\section*{Appendix: Power-law relaxation of reversible diffusion-influenced binding}

\subsection*{Premises and conventions}

The reaction $\mathrm{A}+\mathrm{B}\rightleftharpoons\mathrm{C}$ is treated as a Markov process on an infinite linear, square or simple cubic lattice ($d=1,2,3$) of spacing $\ell$, under four premises.
\begin{enumerate}
\item There is one A, and it is static. Its state is $n=0$ when it is free and $n=1$ when it is bound in C.
\item Free B particles hop independently to each of the $2d$ neighbouring sites at the rate $w>0$, so that their diffusion coefficient is $D=w\ell^2$. The number $\eta_x$ of free B on the site $x$ is unrestricted.
\item While $n=0$, each B on the contact site $x=0$ binds at the rate $\kappa>0$. While $n=1$, no further B binds, and C dissociates at the rate $k>0$, releasing its B on the contact site.
\item At $t=0$ the A is bound. For the isolated pair there is no other B. For A in excess B, the initial $\eta_x$ are independent Poisson variables of mean $\rho=c\,\ell^d$, so that the bound B is additional to a uniform background of concentration $c$.
\end{enumerate}
The quantity sought is the probability $P(t)$ that $n=1$. We define
\begin{equation}
K=\frac{\kappa}{k},\qquad K_{\mathrm{eq}}=K\ell^d,\qquad\text{so that}\quad K\rho=K_{\mathrm{eq}}c .
\end{equation}
A hat denotes the Laplace transform with variable $s>0$, a prime the derivative with respect to $s$, and $f\sim g$ means $f/g\to1$ as $t\to\infty$ or $s\to0$. The lattice Laplacian is $\Delta f_x=\sum_y(f_y-f_x)$, with $y$ running over the neighbours of $x$.

The coordinates of a non-reacting B perform independent one-dimensional walks. Its probability of being on its starting site at time $t$ is therefore
\begin{equation}\label{eq:p}
p(t)=\left[e^{-2wt}I_0(2wt)\right]^d\sim(4\pi wt)^{-d/2}=\frac{\ell^d}{(4\pi Dt)^{d/2}},
\end{equation}
where the modified Bessel function obeys $I_0(z)\sim e^z/\sqrt{2\pi z}$ for large $z$. The lattice Green function $G_x(s)$ solves $(s-w\Delta)G_x=\delta_{x0}$, and we write $G=G_0=\hat p$. Since $-G'$ is the transform of $t\,p(t)$, the Abelian theorem for Laplace transforms gives
\begin{equation}\label{eq:Gprime}
-G'(s)\sim\Gamma(\gamma)\,(4\pi w)^{-d/2}s^{-\gamma},\qquad\gamma=2-\frac d2>0 .
\end{equation}
Thus $G$ grows as $s^{-1/2}$ for $d=1$, grows as $\ln(1/s)$ for $d=2$, and has a finite limit for $d=3$. In all three cases
\begin{equation}\label{eq:orders}
sG\to0,\qquad sG'=O(G),\qquad G^2=o(G') .
\end{equation}

\subsection*{From the transform to the tail}

The following lemma converts small-$s$ behaviour into long-time behaviour. If $F(t)$ is non-negative and non-increasing, and $a$ is a positive constant, then
\begin{equation}\label{eq:lemma}
\hat F'(s)\sim a\,G'(s)\quad\Longrightarrow\quad F(t)\sim a\,p(t).
\end{equation}
To prove it, note that $-\hat F'$ is the transform of the non-negative function $tF(t)$. Karamata's Tauberian theorem and Eq.~\eqref{eq:Gprime} then give
\begin{equation}
S(t)\equiv\int_0^t\tau F(\tau)\,d\tau\sim a\,(4\pi w)^{-d/2}\,\frac{t^\gamma}{\gamma}.
\end{equation}
Because $F$ does not increase, for any $b>1$
\begin{equation}
F(bt)\le\frac{2\,[S(bt)-S(t)]}{(b^2-1)\,t^2}\le F(t).
\end{equation}
The middle member is asymptotic to $a\,(4\pi wt)^{-d/2}$ times the factor $2(b^\gamma-1)/[\gamma(b^2-1)]$, which tends to one as $b\to1$. Taking first $t\to\infty$ and then $b\to1$, the right inequality shows that the lower limit of $F/p$ is at least $a$, and the left one that the upper limit is at most $a$. This proves Eq.~\eqref{eq:lemma}.

\subsection*{The isolated pair}

Let $q_x(t)$ be the probability that the single B is free and on the site $x$. Whatever leaves the bound state appears on the contact site, so that
\begin{equation}
\frac{dP}{dt}=-kP+\kappa q_0,\qquad\frac{dq_x}{dt}=w\Delta q_x-\delta_{x0}\frac{dP}{dt},
\end{equation}
with $P(0)=1$ and $q_x(0)=0$. The transform of the second equation gives $\hat q_0=G\,(1-s\hat P)$. Inserted into the transform of the first, this yields $(1-s\hat P)(1+\kappa G)=k\hat P$. Hence $\hat P$ is the function
\begin{equation}\label{eq:Phi}
\Phi(s)=\frac{Z}{N},\qquad Z=1+\beta G,\qquad N=\lambda+sZ,
\end{equation}
taken at $\beta=\kappa$ and $\lambda=k$. For any positive constants $\beta$ and $\lambda$, Eq.~\eqref{eq:orders} implies $N\to\lambda$ and $Z^2=o(G')$, and therefore
\begin{equation}\label{eq:Phiprime}
\Phi'=\frac{\lambda\beta G'-Z^2}{N^2}\sim\frac{\beta}{\lambda}\,G' .
\end{equation}

The rates of the pair obey detailed balance, with the weight $K$ for the bound state and the weight one for each lattice site. The generator is consequently self-adjoint and non-positive in the scalar product with these weights. By the spectral theorem, the return probability $P(t)$ is a superposition of functions $e^{-\omega t}$, $\omega\ge0$, with non-negative weights, so it is non-negative and non-increasing. The lemma applies with $a=\kappa/k=K$, and Eq.~\eqref{eq:p} gives
\begin{equation}\label{eq:pair}
P_{\mathrm{pair}}(t)\sim\frac{K_{\mathrm{eq}}}{(4\pi Dt)^{d/2}},\qquad d=1,2,3 .
\end{equation}

\subsection*{Excess B: equilibrium and relaxation function}

Let $e_x$ denote one particle on the site $x$. The generator, acting on functions $f(n,\eta)$ of the configuration, is $L=L_D+L_R$, with the hopping and reaction parts
\begin{align}
L_Df&=w\sum_x\sum_y\eta_x\,[f(n,\eta-e_x+e_y)-f],\\
L_Rf&=kn\,[f(0,\eta+e_0)-f]+\kappa(1-n)\,\eta_0\,[f(1,\eta-e_0)-f],
\end{align}
where $y$ again runs over the neighbours of $x$. Angular brackets denote the average over the distribution in which the $\eta_x$ are independent Poisson variables of mean $\rho$ and $n$, independent of them, equals one with probability $\theta$. The Poisson weights $\pi_j=e^{-\rho}\rho^j/j!$ satisfy $(j+1)\pi_{j+1}=\rho\pi_j$. This relation gives detailed balance for the hops and also, for any function $f$,
\begin{equation}\label{eq:shift}
\langle\eta_0f(\eta)\rangle=\rho\,\langle f(\eta+e_0)\rangle .
\end{equation}
Detailed balance for the reaction requires $\theta k\pi_j=(1-\theta)\kappa(j+1)\pi_{j+1}$, which holds for every $j$ if
\begin{equation}\label{eq:theta}
\theta k=(1-\theta)\kappa\rho,\qquad\text{that is,}\quad\theta=\frac{K_{\mathrm{eq}}c}{1+K_{\mathrm{eq}}c}.
\end{equation}
With this $\theta$ the distribution is stationary, and $L_D$, $L_R$ and $L$ are each self-adjoint and non-positive in the scalar product $\langle fg\rangle$.

Write $\delta n=n-\theta$, $\delta\eta_x=\eta_x-\rho$ and $\sigma^2=\langle\delta n^2\rangle=\theta(1-\theta)$. The initial state of the fourth premise is the equilibrium distribution multiplied by $n/\theta$. Therefore
\begin{equation}\label{eq:PR}
P(t)=\frac{\langle n\,e^{tL}n\rangle}{\theta}=\theta+(1-\theta)R(t),\qquad R(t)=\frac{\langle\delta n\,e^{tL}\delta n\rangle}{\sigma^2}.
\end{equation}
By the spectral theorem the relaxation function $R$ is non-negative and non-increasing. It remains to find $\hat R'$ at small $s$.

\subsection*{The transform of the relaxation function}

Applying the generator to the fluctuations gives
\begin{equation}\label{eq:motion}
L\,\delta n=-J,\qquad L\,\delta\eta_x=w\Delta\,\delta\eta_x+\delta_{x0}J,
\end{equation}
where $J=kn-\kappa(1-n)\eta_0$ is the net dissociation rate. When $J$ is expanded about the mean values, the constant term vanishes by Eq.~\eqref{eq:theta}, leaving
\begin{equation}\label{eq:J}
J=\lambda\,\delta n-\beta\,\delta\eta_0+\kappa Q,\qquad Q=\delta n\,\delta\eta_0,
\end{equation}
with
\begin{equation}\label{eq:rates}
\lambda=k+\kappa\rho,\qquad\beta=\kappa(1-\theta).
\end{equation}
From here on $Z$, $N$ and $\Phi$ are those of Eq.~\eqref{eq:Phi} with these values of $\lambda$ and $\beta$.

Consider the linear combination
\begin{equation}
u=\frac1N\Big[Z\,\delta n+\beta\sum_xG_x\,\delta\eta_x\Big].
\end{equation}
Equation~\eqref{eq:motion}, a summation by parts and the equation for $G_x$ give
\begin{equation}
N\,(s-L)u=sZ\,\delta n+ZJ+\beta\,\delta\eta_0-\beta GJ=sZ\,\delta n+\beta\,\delta\eta_0+J .
\end{equation}
On inserting Eq.~\eqref{eq:J} the terms in $\delta\eta_0$ cancel, and $(s-L)u=\delta n+\kappa Q/N$. Equivalently,
\begin{equation}\label{eq:res}
(s-L)^{-1}\delta n=u-\frac{\kappa}{N}\,(s-L)^{-1}Q .
\end{equation}
Since $n$ and the $\eta_x$ are independent in equilibrium, $Q$ is orthogonal to $\delta n$ and to every $\delta\eta_x$. Thus $\langle Qu\rangle=0$, while $\langle\delta n\,u\rangle=\sigma^2\Phi$. The scalar product of Eq.~\eqref{eq:res} with $Q$ is then
\begin{equation}
\langle Q\,(s-L)^{-1}\delta n\rangle=-\frac{\kappa}{N}M,\qquad M(s)\equiv\langle Q\,(s-L)^{-1}Q\rangle\ge0 .
\end{equation}
We take the scalar product of Eq.~\eqref{eq:res} with $\delta n$, use the self-adjointness of the resolvent, and insert this expression. The result is
\begin{equation}\label{eq:Rhat}
\hat R(s)=\Phi(s)+\frac{\kappa^2}{\sigma^2}\,\frac{M(s)}{N(s)^2}.
\end{equation}
The first term has the form found for the isolated pair. The second contains the correlation between the state of A and the number of B at contact, and has now to be bounded.

\subsection*{A bound on the correlation term}

For the positive self-adjoint operator $s-L$, completing the square gives the variational formula
\begin{equation}\label{eq:var}
M=\sup_f\big[\,2\langle Qf\rangle-\langle f\,(s-L)f\rangle\,\big].
\end{equation}
We split $Q$ into a part that is controlled by the reaction and a part that is controlled by the hopping:
\begin{align}
Q&=(1-\theta)\,(Y+KX),\\
Y&=n\,\delta\eta_0-K(1-n)\,\eta_0\,(\delta\eta_0-1),\\
X&=(1-n)\,\psi,\qquad\psi=\eta_0(\eta_0-1)-2\rho\eta_0+\rho^2 .
\end{align}
Indeed $\psi-\eta_0(\delta\eta_0-1)=-\rho\,\delta\eta_0$, so that $Y+KX=[n-K\rho(1-n)]\,\delta\eta_0=Q/(1-\theta)$. The supremum of a sum does not exceed the sum of the suprema, and hence $M\le M_R+M_D$, where
\begin{align}
M_R&=\sup_f\big[\,2(1-\theta)\langle Yf\rangle+\langle fL_Rf\rangle\,\big],\\
M_D&=\sup_f\big[\,2(1-\theta)K\langle Xf\rangle-\langle f\,(s-L_D)f\rangle\,\big].
\end{align}

For the first of these let $g(\eta)=f(1,\eta)-f(0,\eta+e_0)$ be the difference of $f$ across one reaction event. Equations~\eqref{eq:shift} and \eqref{eq:theta} give $\langle fL_Rf\rangle=-k\theta\langle g^2\rangle$ and $\langle Yf\rangle=\theta\langle g\,\delta\eta_0\rangle$. The resulting quadratic expression in $g$ is largest at $g=(1-\theta)\,\delta\eta_0/k$. With $\langle\delta\eta_0^2\rangle=\rho$,
\begin{equation}
M_R=\frac{(1-\theta)^2\theta\rho}{k}=\frac{\sigma^2\theta}{\kappa}.
\end{equation}

For the second, the variational formula read backwards gives
\begin{equation}
M_D=(1-\theta)^2K^2\langle X\,(s-L_D)^{-1}X\rangle ,
\end{equation}
which refers to non-reacting walkers. Sort the walkers into those on the contact site at both times $0$ and $t$, those there at the first time but not the second, and those there at the second but not the first. Their numbers are independent Poisson variables with means $\rho p$, $\rho(1-p)$ and $\rho(1-p)$, where $p=p(t)$. For $E_z=(1+z)^{\eta_0}e^{-\rho z}$ it follows that
\begin{equation}
\langle E_z\,e^{tL_D}E_\zeta\rangle=\exp(\rho\,p\,z\zeta).
\end{equation}
The polynomial $\psi$ is the second derivative of $E_z$ at $z=0$. Differentiating twice in each variable at $z=\zeta=0$ gives $\langle\psi\,e^{tL_D}\psi\rangle=2\rho^2p^2$. Hopping leaves $n$ unchanged, so the factor $1-n$ in $X$ contributes its mean $1-\theta$. Since $(1-\theta)K\rho=\theta$, we obtain $M_D=2\sigma^2\theta H$ and altogether
\begin{equation}\label{eq:bound}
0\le M(s)\le\sigma^2\theta\left[\frac1\kappa+2H(s)\right],\qquad H(s)=\int_0^\infty e^{-st}p(t)^2\,dt .
\end{equation}
By Eq.~\eqref{eq:p}, $p^2$ falls as $t^{-d}$. Therefore $M=O(\ln(1/s))$ for $d=1$, and $M$ stays bounded as $s\to0$ for $d=2$ and $d=3$.

\subsection*{The long-time law}

Differentiating Eq.~\eqref{eq:Rhat} gives
\begin{equation}\label{eq:Rprime}
\hat R'=\Phi'+\frac{\kappa^2}{\sigma^2}\left[\frac{M'}{N^2}-\frac{2MN'}{N^3}\right].
\end{equation}
Here $N\to\lambda$, and $N'=Z+sZ'=O(Z)$ by Eq.~\eqref{eq:orders}. The product $MN'$ is thus at most of order $s^{-1/2}\ln(1/s)$, $\ln(1/s)$ and one for $d=1$, $2$ and $3$, respectively. By Eq.~\eqref{eq:Gprime} it is $o(G')$ in each case.

To treat $M'$ we use the spectral measure $\mu$ of $Q$, which is non-negative:
\begin{equation}
M=\int_0^\infty\frac{\mu(d\omega)}{s+\omega},\qquad-sM'=\int_0^\infty\frac{s}{s+\omega}\,\frac{\mu(d\omega)}{s+\omega}\le M .
\end{equation}
For $d=1$ this gives $M'=O(s^{-1}\ln(1/s))$, whereas $|G'|$ grows as $s^{-3/2}$. For $d=2$ the boundedness of $M$ implies that $1/\omega$ is integrable with respect to $\mu$. The second integrand is smaller than $1/\omega$ and tends to zero with $s$ at each $\omega>0$, so $sM'\to0$ by dominated convergence, whereas $sG'$ has a non-zero limit. In both dimensions $M'=o(G')$ is thereby proved. For $d=3$ we adopt the same relation, which there reads $s^{1/2}M'\to0$, as a fifth premise.

The bracket in Eq.~\eqref{eq:Rprime} is then $o(G')$, and Eqs.~\eqref{eq:Phiprime} and \eqref{eq:rates} give
\begin{equation}
\hat R'\sim\frac{\beta}{\lambda}\,G',\qquad\frac{\beta}{\lambda}=\frac{\kappa(1-\theta)}{k+\kappa\rho}=\frac{K}{(1+K\rho)^2}.
\end{equation}
The lemma yields $R(t)\sim K\,p(t)/(1+K\rho)^2$. Inserting this into Eq.~\eqref{eq:PR}, with $1-\theta=1/(1+K_{\mathrm{eq}}c)$ and Eq.~\eqref{eq:p}, we arrive at
\begin{equation}\label{eq:main}
P(t)-\frac{K_{\mathrm{eq}}c}{1+K_{\mathrm{eq}}c}\sim\frac{K_{\mathrm{eq}}}{(1+K_{\mathrm{eq}}c)^3}\,\frac{1}{(4\pi Dt)^{d/2}}.
\end{equation}
This holds at any fixed $c>0$, under the four premises for $d=1,2$ and with the fifth added for $d=3$. Setting $c=0$ in it reproduces Eq.~\eqref{eq:pair}. The amplitude contains $\kappa$, $k$ and $\ell$ through the combination $K_{\mathrm{eq}}$, at given $c$ and $D$.

The right-hand side of Eq.~\eqref{eq:main} is the product of three factors: the initial excess $1-\theta$ of the number of B over its equilibrium value, the diffusion propagator $(4\pi Dt)^{-d/2}$ at the origin, and the slope $d\theta/dc=K_{\mathrm{eq}}/(1+K_{\mathrm{eq}}c)^2$ of the binding isotherm. The mass-action equation, obtained by replacing $\eta_0$ with $\rho$ in $J$, is $dP/dt=-\lambda(P-\theta)$ and gives instead the deviation $(1-\theta)e^{-\lambda t}$. Its ratio to the deviation in Eq.~\eqref{eq:main} tends to zero, as does that of any decaying exponential.

\subsection*{Illustration: adatoms and a dimer on Cu(100)}

Take a model of the (100) face of a copper line, on which a fixed adatom A and a mobile adatom B form a dimer C. The adsorption sites form a square lattice, $d=2$. The four premises define the model; in particular A and C do not move, and the B adatoms do not bind to one another. We assume a spacing $\ell=0.25\,\mathrm{nm}$, a hopping barrier $E_m=0.5\,\mathrm{eV}$, a dimer binding energy $E_b=0.3\,\mathrm{eV}$ and a coverage of $\rho=0.0002$ adatoms per site. We also assume the rate laws
\begin{equation}
w=\kappa=\frac{k_B\Theta_D}{h}\,e^{-E_m/k_BT},\qquad k=w\,e^{-E_b/k_BT},
\end{equation}
where $k_B$ and $h$ are the Boltzmann and Planck constants and $\Theta_D=343\,\mathrm{K}$ is the Debye temperature of fcc Cu (compiled value, Wikipedia). The numbers that follow are those of this model.

The time $t$ is varied in the figure, which compares the long-time asymptotes of Eqs.~\eqref{eq:pair} and \eqref{eq:main}, continued to short times, with the mass-action deviation at $T=400\,\mathrm{K}$ and $\rho=0.0002$. On logarithmic axes the two $1/t$ laws are parallel lines, the one for excess B lying lower by the factor $(1+K_{\mathrm{eq}}c)^3$. The mass-action exponential drops below the latter after a few relaxation times $1/\lambda$ and soon becomes negligible beside it.

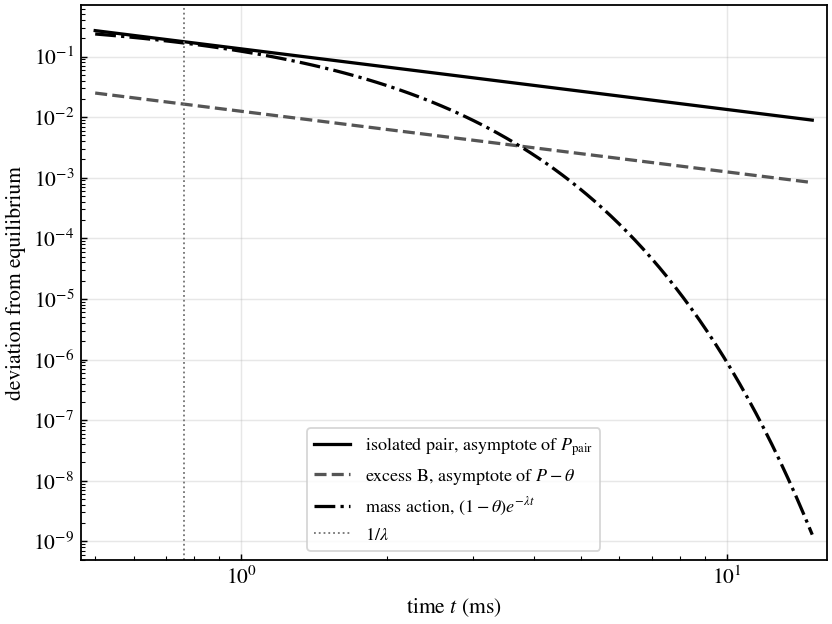

At $T=400\,\mathrm{K}$ the rates are $w=3.58 \times 10^{6}\,\mathrm{s^{-1}}$ and $k=595\,\mathrm{s^{-1}}$. They give $D=2.24 \times 10^{5}\,\mathrm{nm^2\,s^{-1}}$ and $K_{\mathrm{eq}}=376\,\mathrm{nm^2}$. The concentration is $c=0.00320\,\mathrm{nm^{-2}}$, so that $K_{\mathrm{eq}}c=1.20$ and the equilibrium probability of the dimer is $\theta=0.546$. Equations~\eqref{eq:pair} and \eqref{eq:main} become
\begin{equation}
P_{\mathrm{pair}}(t)\sim\frac{0.134\,\mathrm{ms}}{t},\qquad P(t)-\theta\sim\frac{0.0125\,\mathrm{ms}}{t}.
\end{equation}
The background of adatoms divides the amplitude of the tail by $(1+K_{\mathrm{eq}}c)^3=10.7$. At $t=0.1\,\mathrm{s}$ the two asymptotic expressions take the values $0.00134$ and $1.25 \times 10^{-4}$. The mass-action deviation, with its relaxation time $1/\lambda=0.762\,\mathrm{ms}$, has by then fallen to $4.8 \times 10^{-58}$.